## Appendix: Mean free path and minority density from two thin InGaAs bases

**Model.** Nondegenerate electrons cross a field-free p-type base of width $W$ without recombination. Scattering is elastic and isotropic, with a mean free path $l$ independent of speed. The junction injects a half-Maxwellian and the contact absorbs all excess electrons. With $J=J_0(e^{qV/k_BT}-1)$, equilibrium minority density $n_0$, mean speed $\langle v\rangle$ and $\tau=W/l$,

$$J_0=\tfrac14 q n_0\langle v\rangle\,\mathcal T(\tau),$$

where $\mathcal T$ is the transmitted fraction of the injected flux.

**Expansion in collisions.** Let $E_n(x)=\int_0^1\mu^{n-2}e^{-x/\mu}d\mu$, with $x$ in units of $l$. The injected flux has the angular weight $2\mu\,d\mu$, so first collisions have density $2E_2(x)$. A scattered electron leaves through the contact without another collision with probability $\tfrac12E_2(\tau-x)$, and collides next at $x'$ with density $\tfrac12E_1(|x-x'|)$. With $\Lambda=\tfrac32-\gamma-\ln\tau$, where $\gamma$ is Euler's constant, zero, one and two collisions contribute

$$\begin{aligned}
\mathcal T_0&=2E_3(\tau)=1-2\tau+\tau^2\Lambda+O(\tau^3),\\
\mathcal T_1&=\int_0^\tau E_2(x)E_2(\tau-x)\,dx=\tau-\tau^2\Lambda+O(\tau^3\ln^2\tau),\\
\mathcal T_2&=\tfrac12\int_0^\tau\!\!\int_0^\tau E_2(x)E_1(|x-x'|)E_2(\tau-x')\,dx\,dx'=\tfrac12\tau^2\Lambda+O(\tau^3\ln^2\tau).
\end{aligned}$$

Each further collision adds a factor $O(\tau|\ln\tau|)$. Hence, for $\tau\ll1$,

$$\mathcal T=1-\tau+\tfrac12\tau^2\Lambda+O(\tau^3\ln^2\tau).$$

**Extrapolation length.** Define $z$ by $J_0=qDn_0/(W+2zl)$ with $D=\langle v\rangle l/3$. Then

$$z=\frac{2}{3\mathcal T}-\frac{\tau}{2}=\frac23+\frac{\tau}{6}+O(\tau^2|\ln\tau|).$$

For $\tau\to\infty$, Milne's half-space solution at both faces gives $z\to z_0$, with Hopf's formula

$$z_0=\frac{6}{\pi^2}+\frac1\pi\int_0^{\pi/2}\left(\frac{3}{\phi^2}-\frac{1}{1-\phi\cot\phi}\right)d\phi=0.7104.$$

**Data.** The following currents, for two model bases at a temperature of 300 K, are invented for this exercise. The two bases share $n_0$ and $l$, and each current has an independent standard error of 0.1 mA/m².

| $W$ (nm) | $J_0$ (mA/m²) |
|---|---|
| 10 | 100.3 |
| 20 | 96.2 |

**Inference.** Since $W_2=2W_1$, the unknown $\tau_1=W_1/l$ obeys

$$\ln\frac{J_1}{J_2}=\ln\mathcal T(\tau_1)-\ln\mathcal T(2\tau_1).$$

With the second-order expansion, the branch that vanishes for $J_1=J_2$ gives $\tau_1=0.0504$ and $l=W_1/\tau_1=198$ nm. For an assumed effective mass of 0.04 free-electron masses, $\langle v\rangle=\sqrt{8k_BT/\pi m^*}$ and

$$n_0=\frac{4J_1}{q\langle v\rangle\mathcal T(\tau_1)}=4.88 × 10⁶\ \text{cm}^{-3}.$$

At $W_1$ the expansion gives $z=0.673$, between $2/3$ and $z_0$.

The base width $W$ is varied in the plot of $J_0$ from the second-order expansion, with $l=198$ nm, $n_0=4.88 \times 10^{6}\ \text{cm}^{-3}$, the temperature and $m^*$ held fixed. The curve passes through both data points, as it must with two unknowns fitted to two currents. Towards zero width it rises to the collisionless limit $\tfrac14qn_0\langle v\rangle=105$ mA/m², which fixes $n_0$, while the fall below this limit reflects $l$.

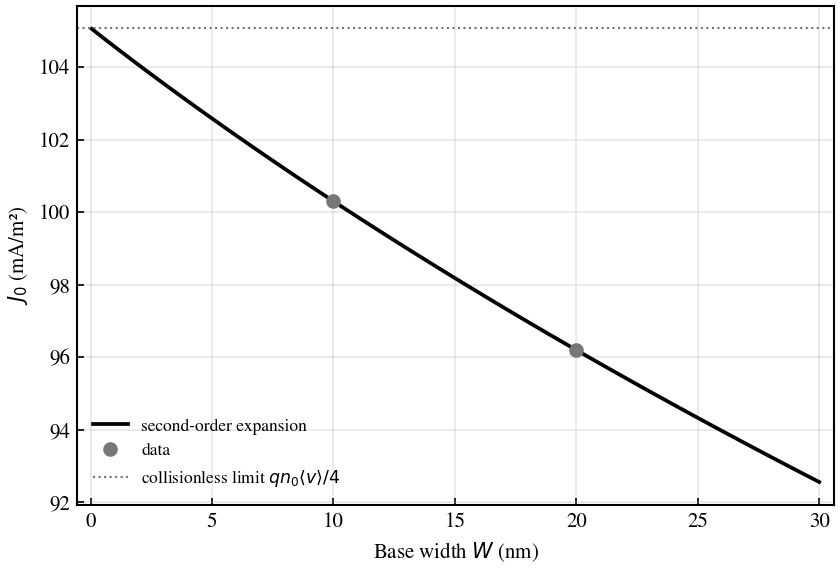

**Errors.** Let $\varepsilon_i=\delta J_i/J_i$, $L=d\ln\mathcal T/d\tau$ and $G=L(\tau_1)-2L(2\tau_1)$. Differentiation at fixed $W_i$, $T$ and $m^*$ gives

$$\frac{\delta l}{l}=-\frac{\varepsilon_1-\varepsilon_2}{\tau_1G},\qquad
\frac{\delta n_0}{n_0}=\left(1-\frac{L(\tau_1)}{G}\right)\varepsilon_1+\frac{L(\tau_1)}{G}\,\varepsilon_2 .$$

With $s_i$ the relative standard errors of the currents,

$$\frac{\sigma_l}{l}=\frac{\sqrt{s_1^2+s_2^2}}{\tau_1G},\qquad
\frac{\sigma_{n_0}}{n_0}=\sqrt{\left(1-\frac{L(\tau_1)}{G}\right)^2s_1^2+\left(\frac{L(\tau_1)}{G}\right)^2s_2^2}.$$

The standard errors are 7.9 nm for $l$ and 0.25 percent for $n_0$. As $\tau_1\to0$, $G\to1$, so the relative error of $l$ grows as $l/W_1$ at fixed $s_i$.

A variational calculation that includes all collision orders, with a trial collision density linear in $x$, reproduces $\ln(J_1/J_2)$ within its standard error at the inferred $\tau_1$.